\section*{Frosch--Foley parameters as electronic averages}

The magnetic hyperfine structure of a molecule in a $^2\Pi$ state is described by the parameters $a$, $b$, $c$ and $d$. Each is an average over the position of the unpaired electron. The problems below derive these averages, relate them to each other, and apply them to $^{14}$N in NO, $X\,^2\Pi$. At each \textbf{Predict}, stop and write down your answer before you read on.

\subsection*{Conventions}

The nucleus under study is at the origin, and the molecular axis is the $z$ axis. The electron is at $\mathbf r=r\mathbf n$ with polar angle $\theta$ and azimuth $\phi$. The angular momenta $\mathbf I$ (nuclear spin), $\mathbf S$ (electron spin) and $\boldsymbol\ell$ (orbital, about the nucleus) are in units of $\hbar$. The magnetic moments are
\begin{equation}
\boldsymbol\mu_I=g_N\mu_N\mathbf I,\qquad \boldsymbol\mu_S=-g_s\mu_B\mathbf S,\qquad g_s>0 .
\end{equation}
SI units are used, and one constant collects the common factors:
\begin{equation}
\kappa=\frac{\mu_0}{4\pi}\,\mu_B\,g_N\mu_N .
\end{equation}
One unpaired electron carries both the orbital and the spin angular momentum. The other electrons form closed shells and are left out. The unpaired electron has two degenerate orbitals with one real function $f$,
\begin{equation}
\psi_{\pm}=f(r,\theta)\,e^{\pm i\phi},\qquad \Lambda=\pm1 ,
\label{pair}
\end{equation}
and $\langle\cdots\rangle$ is the average over the normalised density $f^2$. The parameters are defined by the effective Hamiltonian
\begin{equation}
H=a\,I_zL_z+b\,\mathbf I\cdot\mathbf S+c\,I_zS_z+\frac d2\left(e^{2i\phi}I_-S_-+e^{-2i\phi}I_+S_+\right),
\label{heff}
\end{equation}
which acts within the pair (\ref{pair}), where $L_z$ has the eigenvalue $\Lambda$. All four parameters are energies.

\subsection*{Problem 1: the orbital term}

Find the energy of the nuclear moment in the field made by the electron's orbital motion, and read off $a$.

\textbf{Predict.} The electron is negatively charged. For $g_N>0$, will $a$ be positive or negative?

\textbf{Solution.} The vector from the electron to the nucleus is $-\mathbf r$. By the Biot--Savart law for a slow charge $-e$ with velocity $\mathbf v$, the field at the nucleus is
\begin{equation}
\mathbf B=\frac{\mu_0}{4\pi}\,\frac{(-e)\,\mathbf v\times(-\mathbf r)}{r^3}
=-\frac{\mu_0}{4\pi}\,\frac{e\,\mathbf r\times\mathbf v}{r^3}
=-\frac{\mu_0}{4\pi}\,\frac{2\mu_B\,\boldsymbol\ell}{r^3}.
\end{equation}
The last step uses $m_e\mathbf r\times\mathbf v=\hbar\boldsymbol\ell$ and $e\hbar=2\mu_Bm_e$. The energy $-\boldsymbol\mu_I\cdot\mathbf B$ is therefore
\begin{equation}
H_{\rm orb}=2\kappa\,\frac{\boldsymbol\ell\cdot\mathbf I}{r^3}.
\end{equation}
The components $\ell_x$ and $\ell_y$ change $\Lambda$ by one unit. They have no matrix element within the pair $\Lambda=\pm1$, so the $z$ component alone remains:
\begin{equation}
a=2\kappa\left\langle\frac1{r^3}\right\rangle .
\label{a}
\end{equation}
The field opposes $\boldsymbol\ell$, and the energy carries a second minus sign. Hence $a$ is positive for $g_N>0$.

\subsection*{Problem 2: the dipolar operator}

Write the interaction of the two spin moments at $r>0$ as a sum of terms with definite powers of $e^{i\phi}$.

\textbf{Predict.} Each spin is projected on $\mathbf n$ once. What is the highest power of $e^{i\phi}$ that can occur?

\textbf{Solution.} Two point dipoles have the energy $(\mu_0/4\pi)[\boldsymbol\mu_S\cdot\boldsymbol\mu_I-3(\boldsymbol\mu_S\cdot\mathbf n)(\boldsymbol\mu_I\cdot\mathbf n)]/r^3$. With the moments inserted,
\begin{equation}
H_{\rm dip}=\frac{\kappa g_s}{r^3}\left[3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I\right].
\end{equation}
The projection of the electron spin is
\begin{equation}
\mathbf S\cdot\mathbf n=S_z\cos\theta+\tfrac12\sin\theta\left(S_+e^{-i\phi}+S_-e^{i\phi}\right),
\end{equation}
and $\mathbf I\cdot\mathbf n$ has the same form. Each factor holds at most one power of $e^{\pm i\phi}$, so the product reaches $e^{\pm2i\phi}$. Multiply out and replace $S_+I_-+S_-I_+$ by $2(\mathbf S\cdot\mathbf I-S_zI_z)$. The bracket becomes
\begin{equation}
\begin{aligned}
&\tfrac32(3\cos^2\theta-1)\,S_zI_z-\tfrac12(3\cos^2\theta-1)\,\mathbf S\cdot\mathbf I\\
&+\tfrac34\sin^2\theta\left(e^{-2i\phi}S_+I_++e^{2i\phi}S_-I_-\right)\\
&+\tfrac32\sin\theta\cos\theta\left[e^{-i\phi}(S_+I_z+S_zI_+)+e^{i\phi}(S_-I_z+S_zI_-)\right].
\end{aligned}
\label{expansion}
\end{equation}
The coefficient of $S_zI_z$ arises as $3\cos^2\theta-\frac32\sin^2\theta$, and that of $\mathbf S\cdot\mathbf I$ as $\frac32\sin^2\theta-1$.

\subsection*{Problem 3: projection on the $\Pi$ pair}

Take matrix elements of (\ref{expansion}) within the pair (\ref{pair}), and find $c$, $d$ and the dipolar part of $b$.

\textbf{Predict.} One of the three lines of (\ref{expansion}) will drop out. Which one?

\textbf{Solution.} A term $F(r,\theta)e^{im\phi}$ between orbitals $\Lambda$ and $\Lambda'$ contains the integral
\begin{equation}
\int_0^{2\pi}e^{i(m+\Lambda'-\Lambda)\phi}\,d\phi ,
\end{equation}
which vanishes unless $\Lambda-\Lambda'=m$. Within the pair, $\Lambda-\Lambda'$ is $0$ or $\pm2$. The third line has $m=\pm1$ and drops out.

The first line has $m=0$. It is diagonal in $\Lambda$ and contributes its average over $f^2$. The second line has $m=\pm2$ and connects $\psi_-$ with $\psi_+$. Because both orbitals share the same $f$, its matrix element is again an average over $f^2$:
\begin{equation}
\left\langle\psi_+\left|\frac{\sin^2\theta}{r^3}e^{2i\phi}\right|\psi_-\right\rangle=\left\langle\frac{\sin^2\theta}{r^3}\right\rangle .
\end{equation}
Comparison with (\ref{heff}) gives
\begin{equation}
c=\frac32\,\kappa g_s\left\langle\frac{3\cos^2\theta-1}{r^3}\right\rangle,\qquad
d=\frac32\,\kappa g_s\left\langle\frac{\sin^2\theta}{r^3}\right\rangle .
\label{cd}
\end{equation}
For $d$, the factor $\frac34$ of the expansion is $\frac32$ times the $\frac12$ that multiplies $d$ in (\ref{heff}). The coefficient of $\mathbf I\cdot\mathbf S$ in the first line is $-\frac13$ of the coefficient of $I_zS_z$. The dipolar interaction thus contributes $-c/3$ to $b$.

\subsection*{Problem 4: the contact term}

The dipole formula was used at $r>0$. Find the contribution of a small ball around the nucleus for a spin density $\rho(0)$ there, and complete $b$. For this step the orbital need not be a $\pi$ orbital.

\textbf{Predict.} The ball will shrink to a point. Can the integral of the nuclear field over it stay finite?

\textbf{Solution.} Let the currents that make up $\boldsymbol\mu_I$ lie inside a ball of radius $\varepsilon$. On its surface, let the vector potential be that of a dipole, $\mathbf A=(\mu_0/4\pi)\,\boldsymbol\mu_I\times\mathbf n/\varepsilon^2$. The integral theorem for a curl turns the volume integral of $\mathbf B=\nabla\times\mathbf A$ into a surface integral:
\begin{equation}
\int\mathbf B\,dV=\oint\mathbf n\times\mathbf A\,dS
=\frac{\mu_0}{4\pi}\int\left[\boldsymbol\mu_I-\mathbf n(\mathbf n\cdot\boldsymbol\mu_I)\right]d\Omega .
\end{equation}
The radius has cancelled, so the integral stays finite. The component along $\boldsymbol\mu_I$ contains $\int\sin^2\alpha\,d\Omega=8\pi/3$, with $\alpha$ the angle between $\mathbf n$ and $\boldsymbol\mu_I$. The transverse components vanish by symmetry. Hence
\begin{equation}
\int\mathbf B\,dV=\frac{\mu_0}{4\pi}\,\frac{8\pi}3\,\boldsymbol\mu_I .
\end{equation}
Take the spin density as constant over the ball. The energy $-\boldsymbol\mu_S\cdot\mathbf B$, weighted with $\rho(0)$, is then $b_F\,\mathbf I\cdot\mathbf S$ with
\begin{equation}
b_F=\frac{8\pi}3\,\kappa g_s\,\rho(0).
\label{bf}
\end{equation}
Adding the dipolar part from Problem 3 gives the full coefficient of $\mathbf I\cdot\mathbf S$:
\begin{equation}
b=b_F-\frac c3,\qquad\text{or}\qquad b_F=b+\frac c3 .
\label{b}
\end{equation}

\subsection*{Problem 5: one electron, one density}

Equations (\ref{a}) and (\ref{cd}) contain three parameters. Show that two of them fix the third, and set $g_s=$ 2 in the result.

\textbf{Predict.} How many independent averages stand behind $a$, $c$ and $d$?

\textbf{Solution.} There are two, $\langle r^{-3}\rangle$ and $\langle\sin^2\theta/r^3\rangle$, because $3\cos^2\theta-1=2-3\sin^2\theta$. Insert this in $c$:
\begin{equation}
c=3\kappa g_s\left\langle\frac1{r^3}\right\rangle-\frac92\,\kappa g_s\left\langle\frac{\sin^2\theta}{r^3}\right\rangle
=3\left(\frac{g_s}2\,a-d\right).
\end{equation}
With $g_s=$ 2, which is used from here on,
\begin{equation}
c=3(a-d).
\label{relation}
\end{equation}
The step combines an orbital average with a spin average. It rests on the premise that the same electron, with the same density, carries both angular momenta. The shape of $f$ did not enter.

\subsection*{Problem 6: a pure $p\pi$ orbital}

Let $f$ be a radial function times $\sin\theta$, centred on the nucleus. Express $b$, $c$ and $d$ through $a$.

\textbf{Predict.} The density is largest in the plane $\theta=\pi/2$. Which sign does this suggest for $c$?

\textbf{Solution.} The normalised angular density is $(3/8\pi)\sin^2\theta$. It gives
\begin{equation}
\langle\cos^2\theta\rangle=\frac34\int_0^\pi\sin^3\theta\cos^2\theta\,d\theta=\frac15,\qquad
\langle\sin^2\theta\rangle=\frac45 .
\end{equation}
The radial and angular averages factorise, so
\begin{equation}
\begin{aligned}
d&=3\kappa\cdot\frac45\left\langle\frac1{r^3}\right\rangle=\frac65\,a,\\
c&=3\kappa\left(\frac35-1\right)\left\langle\frac1{r^3}\right\rangle=-\frac35\,a .
\end{aligned}
\label{ppi}
\end{equation}
For $a>0$ the parameter $c$ is negative, as the flat density suggests. The two values obey (\ref{relation}), since $3(1-\frac65)=-\frac35$. The orbital vanishes at the nucleus, so $b_F=0$ and (\ref{b}) gives $b=a/5$.

\subsection*{Problem 7: the two spin components}

For fixed $\Lambda$ and $\Sigma$, the eigenvalue of $S_z$, the part of (\ref{heff}) diagonal in these two numbers is $G\,I_z$. Find $G$ for $\Lambda=1$ in $^2\Pi_{1/2}$ ($\Sigma=-\frac12$) and in $^2\Pi_{3/2}$ ($\Sigma=+\frac12$), for one $\pi$ electron with $b_F=0$.

\textbf{Predict.} The $d$ term of (\ref{heff}) is off-diagonal in $\Lambda$. Can the value of $d$ still appear in $G$?

\textbf{Solution.} The diagonal part is $G=a\Lambda+(b+c)\Sigma$, hence
\begin{equation}
G_{1/2}=a-\frac{b+c}2,\qquad G_{3/2}=a+\frac{b+c}2 .
\end{equation}
With $b=-c/3$, half of $b+c$ is $c/3$, and by (\ref{relation}) this equals $a-d$. Therefore
\begin{equation}
G_{1/2}=d,\qquad G_{3/2}=2a-d .
\label{G}
\end{equation}
The value of $d$ does appear, through the relation between the averages.

\subsection*{Problem 8: $^{14}$N in NO, $X\,^2\Pi$}

Model NO by one unpaired electron in a $\pi$ orbital spread over both atoms. A share $w$ of its density belongs to a nitrogen $2p\pi$ orbital with
\begin{equation}
f\propto r\,e^{-\zeta r}\sin\theta ,
\end{equation}
and the share $1-w$ belongs to oxygen. The overlap density is left out. The assumed parameters are $w=$ 0.6, $\zeta a_0=$ 2 and a nuclear factor $g_N=$ 0.4. Find the hyperfine parameters of the nitrogen nucleus

(i) from the nitrogen share alone;

(ii) with the oxygen share added as a density contracted to a point on the axis, at an assumed distance $R=$ 0.12 nm from nitrogen.

\textbf{Predict.} Before any number is computed: which of $a$, $b$, $c$ and $d$ stays the same from (i) to (ii)?

\textbf{Solution.} For the nitrogen orbital, normalised to one, the radial average is
\begin{equation}
\left\langle\frac1{r^3}\right\rangle_{2p}
=\frac{\int_0^\infty r\,e^{-2\zeta r}\,dr}{\int_0^\infty r^4e^{-2\zeta r}\,dr}
=\frac{\zeta^3}3 .
\end{equation}
This is 2.67 in units of $a_0^{-3}$. The constant $\kappa/(h a_0^3)$ is 19.1 MHz.

\textit{Part (i).} The nitrogen share gives
\begin{equation}
a=\frac23\,\kappa\,w\,\zeta^3 ,
\end{equation}
and the ratios of Problem 6 supply $b=a/5$, $c=-3a/5$ and $d=6a/5$.

\textit{Part (ii).} At the oxygen point $r=R$ and $\theta=0$, so $3\cos^2\theta-1=2$ and $\sin^2\theta=0$. The orbital keeps its factor $e^{\pm i\phi}$ while it contracts, so (\ref{a}) still applies. The additions are
\begin{equation}
\Delta a=\frac{2\kappa(1-w)}{R^3},\qquad
\Delta c=\frac{6\kappa(1-w)}{R^3},\qquad
\Delta d=0 .
\end{equation}
The parameter that stays the same is $d$. The oxygen share has no density at the nitrogen nucleus, so $b_F$ remains zero and $\Delta b=-\Delta c/3$. Divided by $h$, the model's parameters are:

\begin{center}
\begin{tabular}{lrr}
\hline
Parameter & (i), MHz & (ii), MHz\\
\hline
$a$ & 61.1 & 62.4\\
$b$ & 12.2 & 10.9\\
$c$ & −36.6 & −32.7\\
$d$ & 73.3 & 73.3\\
$G_{1/2}$ & 73.3 & 73.3\\
$G_{3/2}$ & 48.9 & 51.5\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Two statements were derived for a single electron: $c=3(a-d)$ and $d=6a/5$. Which of them survives in column (ii)?

The additions obey $\Delta c=3(\Delta a-\Delta d)$, so $c=3(a-d)$ survives. The ratio $d/a$ does not keep its value: it falls from $6/5$ to 1.17, because $a$ grows while $d$ is unchanged. Likewise $c/a$ moves from $-3/5$ to −0.524. The relation $c=3(a-d)$ follows from one electron having one density, whereas the fixed ratios also require that density to be a $p\pi$ orbital on the nucleus under study. By (\ref{G}), $G_{1/2}=d$ in both columns, so in this model the oxygen share changes the diagonal hyperfine coefficient of $^2\Pi_{3/2}$ and leaves that of $^2\Pi_{1/2}$ as it was.

$G_{1/2}$ stays level at every distance of the oxygen point, while $G_{3/2}$ falls towards its value from the nitrogen share alone as the point moves away. The plot shows both coefficients of part (ii), divided by $h$, against $R$, with $w=$ 0.6, $\zeta a_0=$ 2 and $g_N=$ 0.4 held fixed.

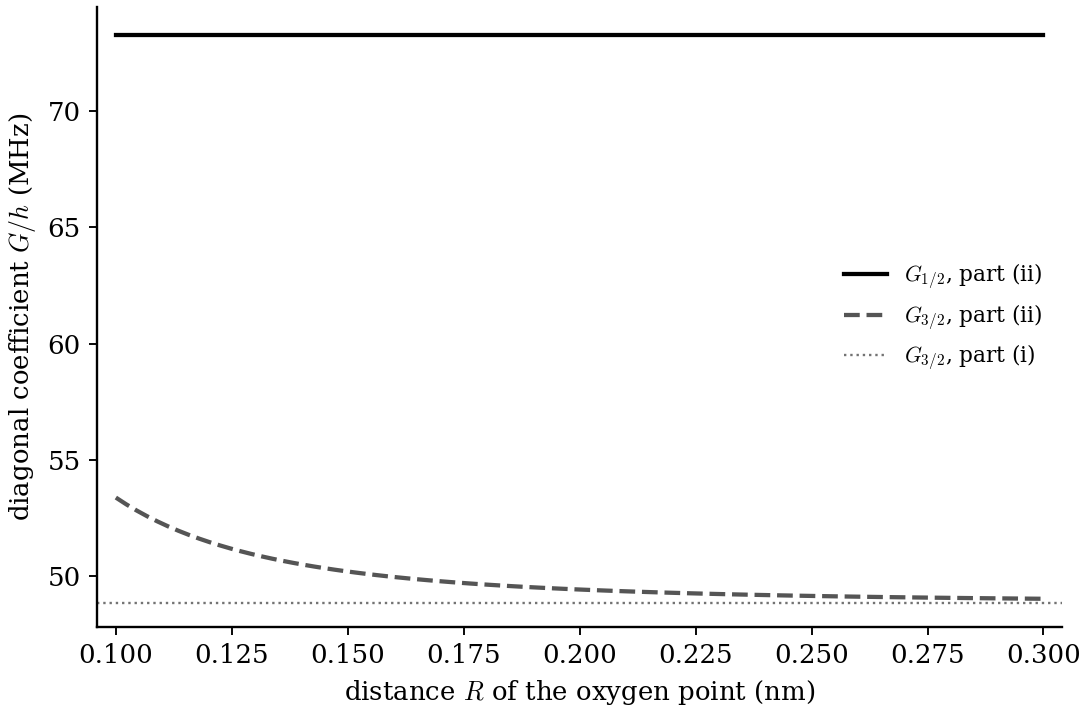

